Silicon nitride in a remote NF₃ plasma with added NO: two routes to the surface balance

Student: The claim is that Si₃N₄ leaves the chamber wall at a flux J = 1/(3/a + 4/b), with a fraction θ = 3b/(3b + 4a) of the surface sites held by silicon. Before I accept it, what are a and b?

Lecturer: They are site-saturated rates. Imagine every surface site holding silicon, with the gas, the temperature and the behaviour of each silicon site unchanged. The flux of silicon atoms leaving that surface is a. Imagine every site holding nitrogen instead, and the flux of nitrogen atoms leaving is b. Both count atoms per area and time. J counts Si₃N₄ formula units per area and time, so the film loses 3J silicon atoms and 4J nitrogen atoms.

Student: A silicon atom under attack carries fluorine. Is it still a silicon site?

Lecturer: By convention, yes. A site keeps the label of its film atom until that atom leaves. In this model, fluorine from the remote plasma takes silicon away as SiF₄, and the added NO helps nitrogen leave. No atom from the gas becomes a new film atom, so every site is labelled either silicon or nitrogen. The site fractions are θ and 1 − θ.

Student: The film is three parts silicon to four parts nitrogen. Why not put θ = 3/7 and average the rates?

Lecturer: Try it. Silicon would leave at 3a/7 and nitrogen at 4b/7, a ratio of 3a to 4b. Unless a = b, that differs from 3 to 4. The surface would lose one element faster than the film beneath supplies it, so its composition would drift. The value 3/7 describes a fresh cut through the film, and the steady surface has to be found.

FIRST ROUTE: COUNT ATOMS OVER THE AREA

Student: Then find it. What do you hold fixed?

Lecturer: The number n of sites per area and the silicon fraction θ. In the steady state, the number of exposed silicon atoms does not change, so silicon atoms leave as fast as new ones are uncovered. The same is true of nitrogen. The newly uncovered atoms come from the film in the ratio 3 to 4, so the departing atoms have that ratio too.

Student: So stoichiometric removal follows from steadiness.

Lecturer: Yes, for a film of uniform composition. Now let each element leave in proportion to its share of the sites:

silicon flux = aθ = 3J
nitrogen flux = b(1 − θ) = 4J

Solve each line for the site fraction:

θ = 3J/a
1 − θ = 4J/b

The two fractions add to one:

J(3/a + 4/b) = 1
J = 1/(3/a + 4/b) = ab/(3b + 4a)

Put this J back into θ = 3J/a:

θ = 3b/(3b + 4a)

Student: Let me test it. If a = b, I get θ = 3/7 and J = a/7. The surface has the film's composition, and seven atoms make one formula unit. That works. But if nitrogen is hard to remove, the formula gives a surface poor in silicon. Shouldn't fast silicon removal mean more silicon at work?

Lecturer: Fast removal means that a silicon atom does not stay exposed for long. When b is small compared with a, θ tends to 3b/(4a), and nitrogen fills most of the surface. The few silicon sites still deliver three silicon atoms for every four nitrogen atoms, because each of them works quickly.

SECOND ROUTE: FOLLOW ONE SITE THROUGH TIME

Student: You assumed that the silicon flux is a times θ. Can you get the result without writing that down?

Lecturer: Yes. Stop looking at the whole area and watch one site. When its atom leaves, one film atom below becomes exposed and takes over the site. The successive occupants form a column. In a long column, 3/7 of the atoms are silicon and 4/7 are nitrogen.

Let a silicon atom stay exposed for a mean time τ_Si, and a nitrogen atom for a mean time τ_N. Both means are finite. The individual exposure times are independent, and those of one element share one distribution, whatever the neighbours are.

Student: Must that distribution be exponential?

Lecturer: No. A silicon atom may take up fluorine in several successive steps before it leaves, which gives another distribution. The argument needs the mean.

Remove m atoms from the column. By the law of large numbers, the time this takes, divided by m, tends to

(3τ_Si + 4τ_N)/7

The number of removals per time at one site therefore tends to the inverse, 7/(3τ_Si + 4τ_N). The unfinished exposure at the end of the watch does not alter this limit, because the times for m and for m + 1 removals, each divided by m, have the same limit.

There are n such sites per area, and seven atoms make one formula unit:

J = (n/7) · 7/(3τ_Si + 4τ_N) = n/(3τ_Si + 4τ_N)

Student: That has τ's in it, not a and b.

Lecturer: Apply the same count to the imagined surface with silicon on every site. Each site releases one atom per mean time τ_Si, so a = n/τ_Si. The nitrogen surface gives b = n/τ_N. Hence τ_Si = n/a and τ_N = n/b, and n cancels:

J = n/(3n/a + 4n/b) = 1/(3/a + 4/b)

Student: And the site fraction? You have watched one site over time, but θ is a fraction of an area at one instant.

Lecturer: Add up silicon exposure time over a unit area and a long time T. In a steady surface, nθ sites hold silicon at each instant, so the sum is nθT. Now add the same quantity site by site. Each site spends the fraction 3τ_Si/(3τ_Si + 4τ_N) of its time as silicon, so the sum is n times T times that fraction. The two sums are equal:

θ = 3τ_Si/(3τ_Si + 4τ_N) = (3/a)/(3/a + 4/b) = 3b/(3b + 4a)

Student: So the flux formula is a sum of waiting times. Three silicon waits and four nitrogen waits have to be paid for each formula unit.

Lecturer: Yes, and that is why 1/a and 1/b add, rather than a and b. The silicon fraction is silicon's share of the waiting.

WHAT ADDED NO DOES IN THE MODEL

Student: Let me see it with numbers. How much can NO help if it never touches silicon?

Lecturer: Take a model film. I assume a = 3 × 10¹⁶ cm⁻² s⁻¹, and b = 2 × 10¹⁵ cm⁻² s⁻¹ without NO. With NO I assume b = 2 × 10¹⁶ cm⁻² s⁻¹ and leave a unchanged. To turn flux into speed we need the volume of a formula unit,

V = (3m_Si + 4m_N)/ρ

with atomic masses m_Si = 28.086 amu and m_N = 14.007 amu and an assumed film density ρ = 3.0 g/cm³. The film surface recedes at the speed v = JV. For a film 500 nm thick, the steady clearing time is d/v.

Without NO:
θ = 0.0476
J = 4.76 × 10¹⁴ cm⁻² s⁻¹
v = 0.370 nm/s
d/v = 1350 s

With NO:
θ = 0.333
J = 3.33 × 10¹⁵ cm⁻² s⁻¹
v = 2.59 nm/s
d/v = 193 s

Student: You multiplied b by 10, but J grew by a factor of 7. Where did the rest go?

Lecturer: Into silicon's waiting time, which NO leaves alone. Multiply b by a factor r. Nitrogen's waiting time per formula unit is divided by r, while silicon's stays the same. With θ taken before the change,

J_new/J_old = 1/(θ + (1 − θ)/r)

As r grows without bound, this tends to 1/θ. For the model film without NO, that ceiling is 21. The flux itself tends to a/3, the value set by silicon alone.

How far does faster nitrogen removal keep paying off? The plot shows J against b, with a held at 3 × 10¹⁶ cm⁻² s⁻¹, and marks the two assumed values of b. Without NO, J lies close to b/4, the flux if only nitrogen had to be waited for; with NO, it has already begun to bend towards a/3.

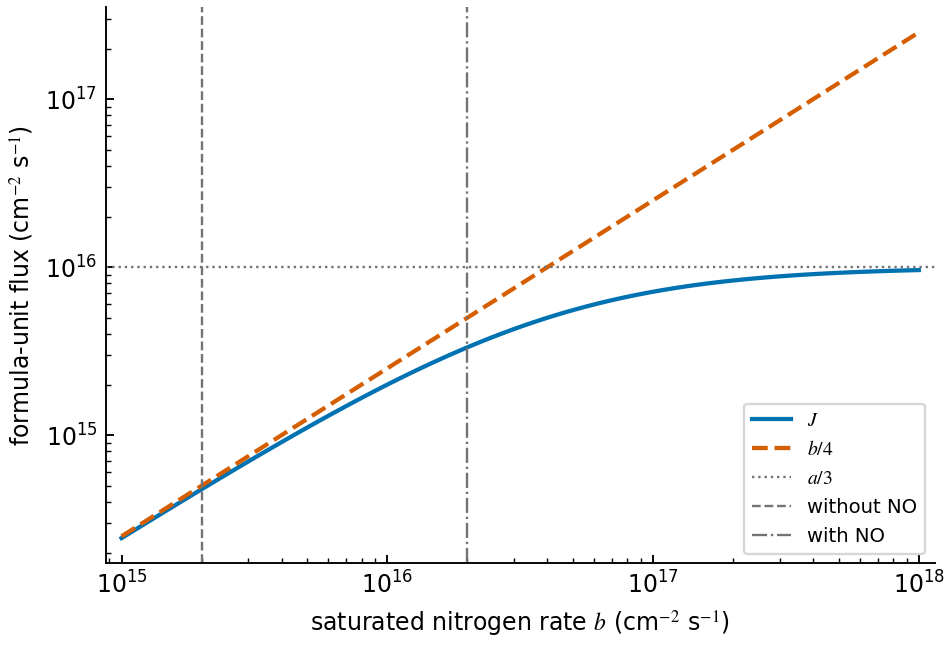

Student: Then θ tells me which element to work on?

Lecturer: It does so for small changes as well. Differentiate 1/J = 3/a + 4/b and multiply by −J:

dJ/J = (3J/a)(da/a) + (4J/b)(db/b) = θ(da/a) + (1 − θ)(db/b)

A small fractional change in a counts with weight θ, and one in b with weight 1 − θ. A surface full of nitrogen is a surface whose flux responds mainly to nitrogen removal.

Student: What reaches the exhaust line?

Lecturer: Each formula unit sends out three SiF₄ molecules, so the SiF₄ flux from the film is 3J. It rises by the same factor as J when NO is added. The total from a film of thickness d is 3d/V per area in both cases. In this model, NO delivers the same amount of SiF₄ in a shorter time.

DOES THE STEADY STATE ARRIVE IN TIME?

Student: I still object to the word steady. The film starts as a fresh surface with θ = 3/7. Perhaps it is gone before your formula applies.

Lecturer: Then let the fraction vary and call it θ(t), keeping θ for the steady value. Use the proportional rates of the first route at every instant, and let each departing atom uncover one film atom, which is silicon in 3/7 of cases:

n dθ(t)/dt = −aθ(t) + (3/7)[aθ(t) + b(1 − θ(t))]

Collect terms:

n dθ(t)/dt = [3b − (4a + 3b)θ(t)]/7

The right side vanishes at θ(t) = 3b/(3b + 4a), the value we already have. From the start at 3/7, the solution is

θ(t) = θ + (3/7 − θ)e^(−kt), with k = (4a + 3b)/(7n)

For an assumed site density n = 10¹⁵ cm⁻², the time 1/k is 0.0556 s without NO and 0.0389 s with it.

Student: A short time is not enough for me. How much film goes during it?

Lecturer: Compare the total atom flux with its steady value. The total is b + (a − b)θ(t), so the excess is (a − b)(θ(t) − θ). At the start,

3/7 − θ = 12(a − b)/[7(4a + 3b)]

The excess decays as e^(−kt). Its integral over all time is its starting value divided by k:

extra atoms per area = 12n(a − b)²/(4a + 3b)²

This is positive whichever rate is larger, so a fresh surface starts faster than it continues. Each atom corresponds to a film volume V/7, so the extra depth is

δ = (V/7) · 12n(a − b)²/(4a + 3b)²

For the model film, δ is 0.0657 nm without NO and 0.00411 nm with it. The depth removed by time t is vt + δ(1 − e^(−kt)), so the clearing time lies between (d − δ)/v and d/v. In both cases δ is less than a thousandth of d, and the steady clearing time is too long by less than that fraction.

Student: So my averaged rate from the beginning was the speed of the first instant.

Lecturer: Yes. At θ(t) = 3/7 the total atom flux is (3a + 4b)/7. Dividing by seven gives your average, and its excess over the steady J is

(3a + 4b)/7² − J = 12(a − b)²/[7²(4a + 3b)]

It vanishes when a = b, and otherwise your average is too high for the steady state.

WHAT EACH ROUTE ASSUMES

Student: Are these two derivations, or one derivation told twice?

Lecturer: Compare what each needs. They share these premises:

– The film has the uniform composition Si₃N₄.
– Every surface site is labelled silicon or nitrogen, and the number of sites per area is constant.
– The gas and temperature are constant, and no departed atom returns to the film.
– The surface is in its steady state.

The first route adds:

– The silicon flux is aθ and the nitrogen flux is b(1 − θ), with a and b independent of θ.

It then needs two balances and the sum of the fractions. It needs no columns and no statement about how long a single atom stays.

The second route adds:

– Each departing atom uncovers one successor at its site, and a long column has the film's composition.
– Exposure times are independent, with one distribution and one finite mean for each element, whatever the neighbours are.

It does not start from a flux proportional to θ. It delivers that proportionality: its results for J and θ give 3J = aθ and 4J = b(1 − θ).

Student: So a silicon atom that needs several fluorination steps is covered?

Lecturer: In the steady state, yes, because the second route uses the mean exposure time. The start-up calculation is narrower. It used the proportional rates at every instant, so its formulas for θ(t) and δ belong to that premise.

Student: One last attack. Suppose nitrogen leaves as N₂. Two atoms go at once.

Lecturer: Pairing in the product does no harm to the first route if the nitrogen atom flux remains b(1 − θ). The flux of N₂ molecules is then half of it. But suppose two exposed nitrogen atoms must first be neighbours, with sites occupied at random, so that the atom flux is b(1 − θ)². The balance becomes

aθ/3 = b(1 − θ)²/4

Our θ does not solve this. At that θ, the left side equals b(1 − θ)/4, which is larger than the right side because 1 − θ is less than one. In the second route, the same mechanism breaks the premise that exposure times do not depend on the neighbours.

Student: Then the result stands on independent sites.

Lecturer: With independent sites and the other premises listed, both routes give J = 1/(3/a + 4/b) and θ = 3b/(3b + 4a).